\section{Monodromy of the Gauss equation and the Green's function of a tight-binding chain}

\subsection{Conventions and local monodromy}

The Gauss equation
\begin{equation}
z(1-z)\,y''+[c-(a+b+1)z]\,y'-ab\,y=0
\label{eq:gauss}
\end{equation}
has regular singular points at $z=0$, $1$ and $\infty$. Its exponents are $0$ and $1-c$ at $z=0$, they are $0$ and $c-a-b$ at $z=1$, and they are $a$ and $b$ at infinity, where the exponent $a$ stands for the behaviour $z^{-a}$. For $c\neq0,-1,-2,\dots$ one solution in $|z|<1$ is
\begin{equation}
F(a,b;c;z)=\sum_{m=0}^{\infty}\frac{(a)_m(b)_m}{(c)_m\,m!}\,z^m ,
\label{eq:series}
\end{equation}
with $(a)_m=a(a+1)\cdots(a+m-1)$ and $(a)_0=1$.

Take $z=1/2$ as base point and write two independent solutions as a row $Y=(y_1,y_2)$. Continuation along a closed path that avoids $0$ and $1$ replaces $Y$ by $YM$, where $M$ is a constant invertible matrix. A path with matrix $M$ followed by a path with matrix $M'$ gives $M'M$. These matrices form the monodromy group, and a change of basis conjugates all of them by the same matrix. The group is generated by $M_0$ and $M_1$, which belong to the counterclockwise circles of radius $1/2$ about $0$ and about $1$.

The first circle followed by the second can be deformed into a large counterclockwise circle reached through the upper half-plane. The reversed path surrounds infinity in the positive sense and has the matrix $M_\infty=(M_1M_0)^{-1}$. By the Frobenius theorem each exponent $\sigma$ contributes an eigenvalue $e^{2\pi i\sigma}$, whether or not a logarithm occurs in the local solutions. The eigenvalues are therefore
\begin{equation}
M_0:\ (1,\,e^{-2\pi ic}),\qquad
M_1:\ (1,\,e^{2\pi i(c-a-b)}),\qquad
M_\infty:\ (e^{2\pi ia},\,e^{2\pi ib}).
\label{eq:eigen}
\end{equation}

\subsection{The general statement}

\paragraph{Irreducibility.}
The group is called reducible if $M_0$ and $M_1$ have a common eigenvector. By Shemesh's criterion, two complex $2\times2$ matrices have a common eigenvector if and only if their commutator is singular. Put $A=M_0-1$, $B=M_1-1$ and
\begin{equation}
\xi_a=e^{-2\pi ia},\qquad \xi_b=e^{-2\pi ib},\qquad \xi_c=e^{-2\pi ic}.
\end{equation}
By Eq.~\eqref{eq:eigen}, $A$ and $B$ are singular, with traces $\alpha=\xi_c-1$ and $\beta=\xi_a\xi_b/\xi_c-1$. The trace $\tau=\mathrm{tr}\,AB$ follows from $\mathrm{tr}\,M_1M_0=2+\alpha+\beta+\tau=\xi_a+\xi_b$:
\begin{equation}
\tau=-\frac{(\xi_c-\xi_a)(\xi_c-\xi_b)}{\xi_c},\qquad
\alpha\beta-\tau=(1-\xi_a)(1-\xi_b).
\label{eq:tau}
\end{equation}
The Cayley--Hamilton theorem gives $A^2=\alpha A$, $B^2=\beta B$ and $(AB)^2=\tau AB$. It also gives $\det X=-\frac12\mathrm{tr}\,X^2$ for the traceless matrix $X=[A,B]=[M_0,M_1]$. Hence $\det X=\tau(\alpha\beta-\tau)$, or
\begin{equation}
\det[M_0,M_1]=-16\,e^{-2\pi i(a+b)}\sin\pi a\,\sin\pi b\,\sin\pi(c-a)\,\sin\pi(c-b).
\label{eq:comm}
\end{equation}
The group is thus irreducible if and only if none of $a$, $b$, $c-a$, $c-b$ is an integer.

\paragraph{Normal form.}
In the irreducible case neither $A$ nor $B$ vanishes, so both have rank one. Their images are different lines, since a common image would be invariant under the group. Choose a vector $e_0$ in the image of $A$ and a vector $e_1$ in the image of $B$. Then $Ae_0=\alpha e_0$ and $Be_1=\beta e_1$, while $Ae_1=\mu e_0$ and $Be_0=\mu'e_1$ with $\mu\mu'=\tau\neq0$. Rescaling $e_1$ makes $\mu=1$, and in this basis
\begin{equation}
M_0=\begin{pmatrix}\xi_c&1\\0&1\end{pmatrix},\qquad
M_1=\begin{pmatrix}1&0\\ \tau&\xi_a\xi_b/\xi_c\end{pmatrix}.
\label{eq:normal}
\end{equation}
An irreducible monodromy group is therefore fixed, up to conjugation, by the eigenvalues \eqref{eq:eigen}.

\paragraph{Algebraic solutions.}
If all solutions are algebraic functions of $z$, the row $Y$ has finitely many branches. Different matrices give different branches $YM$, so the group is finite. Conversely, if the group is finite, each solution has finitely many branches. Their elementary symmetric functions are single-valued, and they grow at most like a power at the three regular singular points, so they are rational. The solution is then a root of a polynomial with rational functions as coefficients. All solutions are algebraic if and only if the group is finite.

\paragraph{The Schwarz triangle.}
Let $a$, $b$, $c$ be real, and let
\begin{equation}
\theta_0=|1-c|,\qquad \theta_1=|c-a-b|,\qquad \theta_\infty=|a-b|
\label{eq:angles}
\end{equation}
lie strictly between $0$ and $1$. The Wronskian has no zero away from the singular points, so $s=y_1/y_2$ maps the upper half-plane locally one-to-one into the Riemann sphere. On each of the intervals $(-\infty,0)$, $(0,1)$ and $(1,\infty)$ the equation has two independent real solutions, and $s$ is a M\"obius transform of their ratio. Each interval is therefore mapped into a circle or a straight line. Near $z=0$ a M\"obius transform of $s$ equals $z^{\theta_0}$ times a holomorphic function without zero, so two sides meet there at the angle $\pi\theta_0$. The same argument applies at $1$ and $\infty$. By Schwarz's theorem, under these conditions $s$ maps the half-plane one-to-one onto a triangle of circular arcs with interior angles $\pi\theta_0$, $\pi\theta_1$ and $\pi\theta_\infty$.

\subsection{The chain and its Gauss equation}

Consider one particle on a semi-infinite chain with one orthonormal orbital per site, zero site energy and nearest-neighbour hopping,
\begin{equation}
H=-t\sum_{n=1}^{\infty}\bigl(|n\rangle\langle n+1|+|n+1\rangle\langle n|\bigr).
\end{equation}
The hopping energy $t>0$ is a parameter of the model, with the assumed value $t=1.5$~eV in the numerical results. The first column of the Green's function $G=(E-H)^{-1}$ obeys
\begin{equation}
E\,G_{n1}+t\,(G_{n+1,1}+G_{n-1,1})=\delta_{n1},\qquad G_{01}=0 .
\end{equation}
For $E$ outside the band $[-2t,2t]$ the square-summable solution is
\begin{equation}
G_{n1}=-\frac{\lambda^n}{t},\qquad \lambda=e^{ik},\qquad E=-2t\cos k,\qquad \mathrm{Im}\,k>0 .
\label{eq:green}
\end{equation}
We write $g=G_{11}=-\lambda/t$ for the Green's function of the end site. When $E$ approaches the band from above, $k$ tends to a value in $(0,\pi)$ and $g$ becomes the retarded function. Its complex conjugate is the advanced function, and the local density of states per spin direction is $\rho=-\mathrm{Im}\,g/\pi=\sin k/(\pi t)$.

Now group the sites into cells of $q$ sites, where $q$ is a positive integer. The transfer matrix $T$ takes the amplitudes $(\psi_n,\psi_{n-1})$ of a solution of energy $E$ to $(\psi_{n+1},\psi_n)$, and its eigenvalues are $e^{\pm ik}$. The phase per cell is $\Phi=qk$, and we take as independent variable
\begin{equation}
z=\frac12-\frac14\,\mathrm{tr}\,T^q=\sin^2\frac{\Phi}{2},\qquad
T=\begin{pmatrix}-E/t&-1\\1&0\end{pmatrix}.
\label{eq:z}
\end{equation}
This is a polynomial of degree $q$ in $E$. The points $z=0$ and $z=1$ are the centre and the boundary of the Brillouin zone of the $q$-site cell.

The branch $\Phi=2\arcsin\sqrt z$ is fixed by $0<\Phi<\pi$ on $0<z<1$. It maps the upper half-plane one-to-one onto the half-strip $0<\mathrm{Re}\,\Phi<\pi$, $\mathrm{Im}\,\Phi>0$. There $k=\Phi/q$ and $E$ both have positive imaginary parts, so this branch satisfies the condition $\mathrm{Im}\,k>0$ of Eq.~\eqref{eq:green}.

With $\nu=1/q$, the functions $y_\pm=e^{\pm i\nu\Phi}$ satisfy $d^2y/d\Phi^2=-\nu^2y$, and $g=-y_+/t$. Since $(dz/d\Phi)^2=z(1-z)$ and $d^2z/d\Phi^2=\frac12-z$, the chain rule gives
\begin{equation}
z(1-z)\,y''+\left(\tfrac12-z\right)y'+\nu^2y=0 .
\label{eq:chain}
\end{equation}
This is Eq.~\eqref{eq:gauss} with $(a,b,c)=(\nu,-\nu,\frac12)$. Its Frobenius solutions at the origin are identified by their leading terms, using $\Phi\sim2\sqrt z$:
\begin{align}
f_0(z)&=F\left(\nu,-\nu;\tfrac12;z\right)=\cos\nu\Phi ,\nonumber\\
f_1(z)&=2\nu\sqrt z\,F\left(\tfrac12+\nu,\tfrac12-\nu;\tfrac32;z\right)=\sin\nu\Phi .
\label{eq:frob}
\end{align}
Thus $E=-2tf_0$ and $g=-(f_0+if_1)/t$, and $\rho=f_1/(\pi t)$ on $0<z<1$. For large $z$ in the upper half-plane $e^{i\Phi}\sim-1/(4z)$, so $g$ is the Frobenius solution with exponent $\nu$ at infinity:
\begin{equation}
g=-\frac1t\,(-4z)^{-\nu}F\left(\nu,\nu+\tfrac12;1+2\nu;\frac1z\right),\qquad |z|>1 .
\label{eq:infinity}
\end{equation}
The power is taken positive on the negative real axis.

\subsection{The dihedral group in closed form}

In $|z|<1$ the phase $\Phi$ is $\sqrt z$ times a holomorphic function, so the circle about $0$ sends $\Phi$ to $-\Phi$. Likewise $\pi-\Phi=2\arcsin\sqrt{1-z}$ changes sign on the circle about $1$, which sends $\Phi$ to $2\pi-\Phi$. With $\omega=e^{2\pi i\nu}$, the first circle exchanges $y_+$ and $y_-$, and the second takes $(y_+,y_-)$ to $(\omega y_-,\omega^{-1}y_+)$. In the basis $(y_+,y_-)$,
\begin{equation}
M_0=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad
M_1=\begin{pmatrix}0&\omega^{-1}\\ \omega&0\end{pmatrix},\qquad
M_\infty=\begin{pmatrix}\omega&0\\0&\omega^{-1}\end{pmatrix}.
\label{eq:matrices}
\end{equation}
The eigenvalues are $(1,-1)$, $(1,-1)$ and $(\omega,\omega^{-1})$, as Eq.~\eqref{eq:eigen} requires for $c=c-a-b=\frac12$ and $a=-b=\nu$.

These matrices obey
\begin{equation}
M_0^2=M_\infty^q=1,\qquad M_0M_\infty M_0=M_\infty^{-1}.
\end{equation}
The group consists of the $q$ diagonal matrices $M_\infty^j$ and the $q$ antidiagonal matrices $M_0M_\infty^j$, with $j=0,\dots,q-1$. It is the dihedral group of order $2q$. The Green's function has the $2q$ distinct branches $-\omega^jy_\pm/t$, and $e^{i\Phi}+e^{-i\Phi}=2(1-2z)$ gives the polynomial equation of which they are the roots:
\begin{equation}
\lambda^{2q}-2(1-2z)\,\lambda^q+1=0,\qquad \lambda=-tg .
\label{eq:poly}
\end{equation}
Thus $g$ is algebraic of degree $2q$ in $z$. Equations~\eqref{eq:chain} and \eqref{eq:matrices} also hold if $\nu$ is given a real irrational value. Then $M_\infty$ has infinite order, and $y_+$, with its infinitely many branches $\omega^jy_+$, is not algebraic.

Direct multiplication of the matrices \eqref{eq:matrices} gives
\begin{equation}
\det[M_0,M_1]=4\sin^2 2\pi\nu .
\label{eq:commchain}
\end{equation}
The general formula \eqref{eq:comm} gives $16\sin^2\pi\nu\,\cos^2\pi\nu$, which is the same quantity. It vanishes for $q=1$ and $q=2$. For $q=1$ the parameter $a=1$ is an integer, and the single-valued solution $E=-2t(1-2z)$ spans an invariant line. For $q=2$ the difference $c-a=0$ is an integer, and an invariant line is spanned by $E=-2t\sqrt{1-z}$, which is multiplied by $\pm1$ on each closed path. For $q\ge3$ the determinant is positive. The three-site cell is therefore the smallest cell with irreducible monodromy.

\subsection{The three-site cell}

From here on $q=3$, so that $(a,b,c)=(\frac13,-\frac13,\frac12)$ and $\omega=e^{2\pi i/3}$. The four numbers in the irreducibility criterion are $\frac13$, $-\frac13$, $\frac16$ and $\frac56$. With $\varepsilon=E/t$, Eq.~\eqref{eq:z} becomes
\begin{equation}
z=\tfrac14(2+\varepsilon)(1-\varepsilon)^2,\qquad
1-z=\tfrac14(2-\varepsilon)(1+\varepsilon)^2 .
\label{eq:cubic}
\end{equation}
On the infinite chain, the Bloch condition $\psi_{n+3}=e^{i\Phi}\psi_n$ reduces the Hamiltonian to the matrix of a three-site ring,
\begin{equation}
h(\Phi)=-t\begin{pmatrix}0&1&e^{-i\Phi}\\1&0&1\\e^{i\Phi}&1&0\end{pmatrix},\qquad
\det(E-h)=E^3-3t^2E+2t^3\cos\Phi .
\end{equation}
Its secular equation is Eq.~\eqref{eq:cubic}. For $0<\Phi<\pi$ the three levels, in ascending order, are
\begin{equation}
E_j=-2t\cos k_j,\qquad
k_1=\frac{\Phi}{3},\quad k_2=\frac{2\pi-\Phi}{3},\quad k_3=\frac{2\pi+\Phi}{3}.
\label{eq:levels}
\end{equation}
Each level is a linear combination of $y_+$ and $y_-$ and so solves Eq.~\eqref{eq:chain}. The substitution $\Phi\to-\Phi$ exchanges $E_2$ and $E_3$, which meet at $z=0$. The substitution $\Phi\to2\pi-\Phi$ exchanges $E_1$ and $E_2$, which meet at $z=1$. These two transpositions generate all six permutations of the levels, so the dihedral group of order six acts as their permutation group.

The plot below shows the three levels of Eq.~\eqref{eq:levels} against the phase per cell for $t=1.5$~eV; together they cover the band from $-2t$ to $2t$. At the zone centre $\Phi=0$, where $z=0$, the levels $E_2$ and $E_3$ meet at $E=t$, and at the zone boundary $\Phi=\pi$, where $z=1$, the levels $E_1$ and $E_2$ meet at $E=-t$. The circle about either point exchanges the two levels that meet there and leaves the third unchanged.

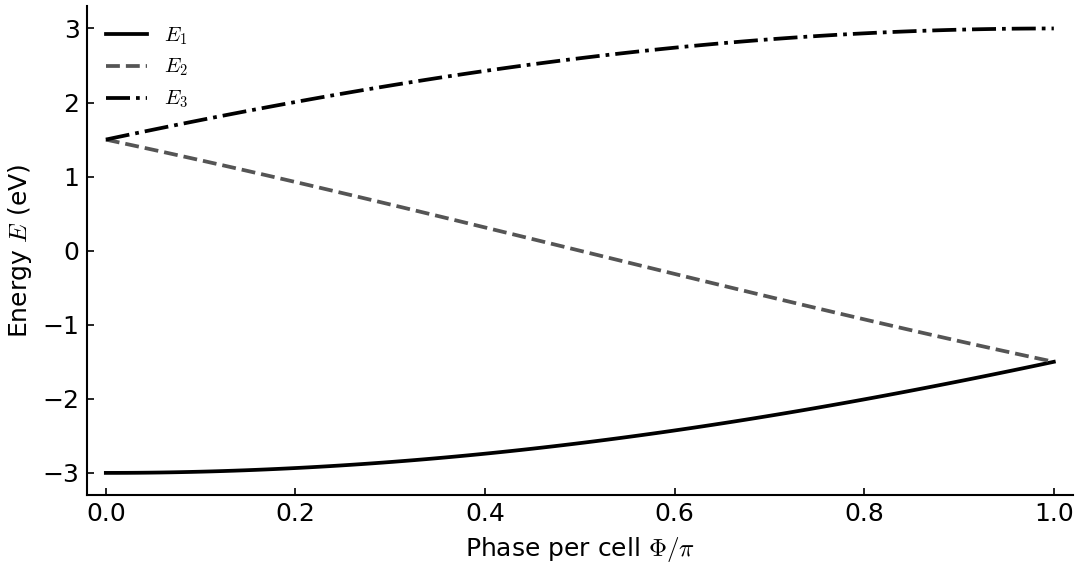

The two level spacings
\begin{equation}
\Delta_0=E_3-E_2=2\sqrt3\,t\sin\frac{\Phi}{3},\qquad
\Delta_1=E_2-E_1=2\sqrt3\,t\sin\frac{\pi-\Phi}{3}
\label{eq:gaps}
\end{equation}
form a basis of solutions. Exchanging $E_2$ and $E_3$ takes $(\Delta_0,\Delta_1)$ to $(-\Delta_0,\Delta_0+\Delta_1)$, and exchanging $E_1$ and $E_2$ takes it to $(\Delta_0+\Delta_1,-\Delta_1)$. In this basis
\begin{equation}
M_0=\begin{pmatrix}-1&1\\0&1\end{pmatrix},\qquad
M_1=\begin{pmatrix}1&0\\1&-1\end{pmatrix}.
\label{eq:integer}
\end{equation}
The general formulas give $\xi_c=-1$, $\xi_a\xi_b=1$ and $\tau=2+2\cos(2\pi/3)=1$. Equation~\eqref{eq:integer} is therefore the normal form \eqref{eq:normal}, entry by entry, with the level spacings as the vectors $e_0$ and $e_1$. Integer shifts of $a$, $b$ and $c$ change neither the irreducibility criterion nor the normal form. Every Gauss equation obtained from $(\frac13,-\frac13,\frac12)$ by such shifts has this same group, and all its solutions are algebraic.

The six roots of Eq.~\eqref{eq:poly} are $\lambda=e^{\pm ik_j}$. Since each $k_j$ lies in $(0,\pi)$, the six branches of $g$ on $0<z<1$ are the retarded and advanced Green's functions at the three energies $E_j$. The circle about $0$ takes $e^{ik_1}$ to $e^{-ik_1}$, turning the retarded function at $E_1$ into the advanced one. The circle about $1$ takes $e^{ik_1}$ to $\omega y_-=e^{ik_2}$, turning the retarded function at $E_1$ into the retarded function at $E_2$.

\subsection{The triangle of the three-site cell}

The ratio of the two solutions $y_\pm$ is the square of the dimensionless Green's function,
\begin{equation}
s=\frac{y_+}{y_-}=e^{2i\Phi/3}=(tg)^2 .
\label{eq:s}
\end{equation}
It maps the half-strip of $\Phi$, and hence the upper half-plane of $z$, one-to-one onto the sector
\begin{equation}
0<|s|<1,\qquad 0<\arg s<\frac{2\pi}{3}.
\label{eq:sector}
\end{equation}
On $z<0$ the phase $\Phi$ is imaginary, the energy lies below the band, and $s$ runs along the real segment from $0$ to $1$. On $0<z<1$ the energy runs from $-2t$ to $-t$, and $s$ follows the unit circle from $1$ to $\omega$. On $z>1$ one has $\mathrm{Re}\,\Phi=\pi$, and $s$ returns from $\omega$ to $0$ along a radius. At the three vertices
\begin{equation}
s-1\sim\tfrac{4i}{3}\,z^{1/2},\qquad
\frac{s}{\omega}-1\sim-\tfrac{4i}{3}\,(1-z)^{1/2},\qquad
s\sim(-4z)^{-2/3},
\end{equation}
for $z\to0$, $z\to1$ and $z\to\infty$ respectively. The two radii meet the circle at right angles and meet each other at the angle $2\pi/3$. These are the angles of the general statement, since Eq.~\eqref{eq:angles} gives $(\theta_0,\theta_1,\theta_\infty)=(\frac12,\frac12,\frac23)$.

By the Schwarz reflection principle, continuation across one of the three intervals reflects the triangle in the corresponding side. In the order of the sides above, the reflections are $s\to\bar s$, $s\to1/\bar s$ and $s\to\omega^2\bar s$. A circle about $0$ crosses the first two intervals, and a circle about $1$ crosses the last two. The products of the corresponding reflections are $s\to1/s$ and $s\to\omega^2/s$, which agree with the action of the matrices \eqref{eq:matrices} on $y_+/y_-$.

Under stereographic projection onto the unit sphere the three sides become arcs of great circles. With $v=\mathrm{Im}\,\Phi$ and the area element $4\,d^2s/(1+|s|^2)^2$, the area of the triangle is
\begin{equation}
S=\pi\int_0^\infty\frac{16}{9}\,\frac{e^{-4v/3}}{(1+e^{-4v/3})^2}\,dv
=\frac{2\pi}{3}=\pi(\theta_0+\theta_1+\theta_\infty-1).
\label{eq:area}
\end{equation}
The six branches of $g$ carry twelve half-planes, whose images have the total area $12S=8\pi$, twice that of the sphere. The factor two follows from Eq.~\eqref{eq:poly}, written as $z=(2-\lambda^3-\lambda^{-3})/4$. The twelve half-planes correspond to twelve sectors of opening $\pi/3$ in the $\lambda$ plane, six inside and six outside the unit circle, which tile the sphere once. The map $s=\lambda^2$ identifies $\lambda$ with $-\lambda$, so these sectors fall in pairs onto six sectors of opening $2\pi/3$.

\subsection{Numerical values}

Take $z=0.25$, joined to the base point along the real axis, so that $\Phi/\pi=0.3333$. Table~\ref{tab:branches} lists the levels and the branches of $g$ for the assumed hopping energy. The spacings are $\Delta_0=1.777$~eV and $\Delta_1=3.340$~eV. By Eq.~\eqref{eq:integer}, the circle about $0$ takes this pair to $(-1.777,\,5.117)$~eV, and the circle about $1$ takes it to $(5.117,\,-3.340)$~eV.

\begin{table}[ht]
\centering
\caption{Levels of the three-site cell and retarded end-site Green's function of the model at $z=0.25$. The other three branches of $g$ are the complex conjugates.}
\label{tab:branches}
\begin{tabular}{cccccc}
\hline
$j$ & $k_j/\pi$ & $E_j$ (eV) & $\mathrm{Re}\,g$ (eV$^{-1}$) & $\mathrm{Im}\,g$ (eV$^{-1}$) & $\rho$ (eV$^{-1}$)\\
\hline
1 & $0.1111$ & $-2.819$ & $-0.6265$ & $-0.2280$ & $0.0726$\\
2 & $0.5556$ & $0.521$ & $0.1158$ & $-0.6565$ & $0.2090$\\
3 & $0.7778$ & $2.298$ & $0.5107$ & $-0.4285$ & $0.1364$\\
\hline
\end{tabular}
\end{table}

The point $z=0.25+0.5\,i$ of the upper half-plane corresponds to $E=(-2.887+0.373\,i)$~eV. There the series \eqref{eq:frob} give $\mathrm{Re}\,g=-0.4496$~eV$^{-1}$ and $\mathrm{Im}\,g=-0.1939$~eV$^{-1}$. The eigenfunctions $\sqrt{2/\pi}\,\sin n\kappa$ of $H$ give the independent representation
\begin{equation}
g=\frac{2}{\pi}\int_0^\pi\frac{\sin^2\kappa}{E+2t\cos\kappa}\,d\kappa ,
\end{equation}
whose real and imaginary parts, by quadrature, are $-0.4496$~eV$^{-1}$ and $-0.1939$~eV$^{-1}$. The image of this point under Eq.~\eqref{eq:s} has $|s|=0.539$ and $\arg s=0.259\,\pi$, inside the sector \eqref{eq:sector}.

The monodromy can also be computed from the series \eqref{eq:series} without the trigonometric forms. In the basis $(f_0,f_1)$ one has $M_0=D=\mathrm{diag}(1,-1)$. Equation~\eqref{eq:chain} is invariant under $z\to1-z$, so $(f_0(1-z),f_1(1-z))$ is a second basis, in which the circle about $1$ acts as $D$. Summing the series at the base point gives
\begin{equation}
W=\begin{pmatrix}f_0&f_1\\f_0'&f_1'\end{pmatrix}_{z=1/2}
=\begin{pmatrix}0.866025&0.500000\\ -0.333333&0.577350\end{pmatrix}.
\end{equation}
The second basis has the same values and opposite derivatives at this point, so its matrix is $DW$. The first basis equals the second multiplied on the right by $C=W^{-1}DW$, and therefore
\begin{equation}
M_1=C^{-1}DC=\begin{pmatrix}-0.500000&0.866025\\ 0.866025&0.500000\end{pmatrix}.
\label{eq:numeric}
\end{equation}
The substitution $\Phi\to2\pi-\Phi$ in $(\cos\nu\Phi,\sin\nu\Phi)$ gives the same matrix in closed form, with rows $(\cos2\pi\nu,\sin2\pi\nu)$ and $(\sin2\pi\nu,-\cos2\pi\nu)$ at $\nu=\frac13$.

Table~\ref{tab:invariants} compares three quantities that do not depend on the basis. The trace $-1$ and the unit determinant of $M_1M_0$ give $M_\infty$ the eigenvalues $e^{\pm2\pi i/3}$ of Eq.~\eqref{eq:eigen}. The nonzero determinant of the commutator makes the group irreducible, and $\tau=1$ then makes the pair $D$, $C^{-1}DC$ conjugate to the integer matrices \eqref{eq:integer} that permute the three levels.

\begin{table}[ht]
\centering
\caption{Invariants of the monodromy for $(a,b,c)=(\frac13,-\frac13,\frac12)$, from the general formulas \eqref{eq:eigen}, \eqref{eq:tau} and \eqref{eq:comm} and from the matrix \eqref{eq:numeric} with $M_0=D$.}
\label{tab:invariants}
\begin{tabular}{lcc}
\hline
Quantity & General formula & Summed series\\
\hline
$\mathrm{tr}\,M_1M_0$ & $-1.000000$ & $-1.000000$\\
$\tau$ & $1.000000$ & $1.000000$\\
$\det[M_0,M_1]$ & $3.000000$ & $3.000000$\\
\hline
\end{tabular}
\end{table}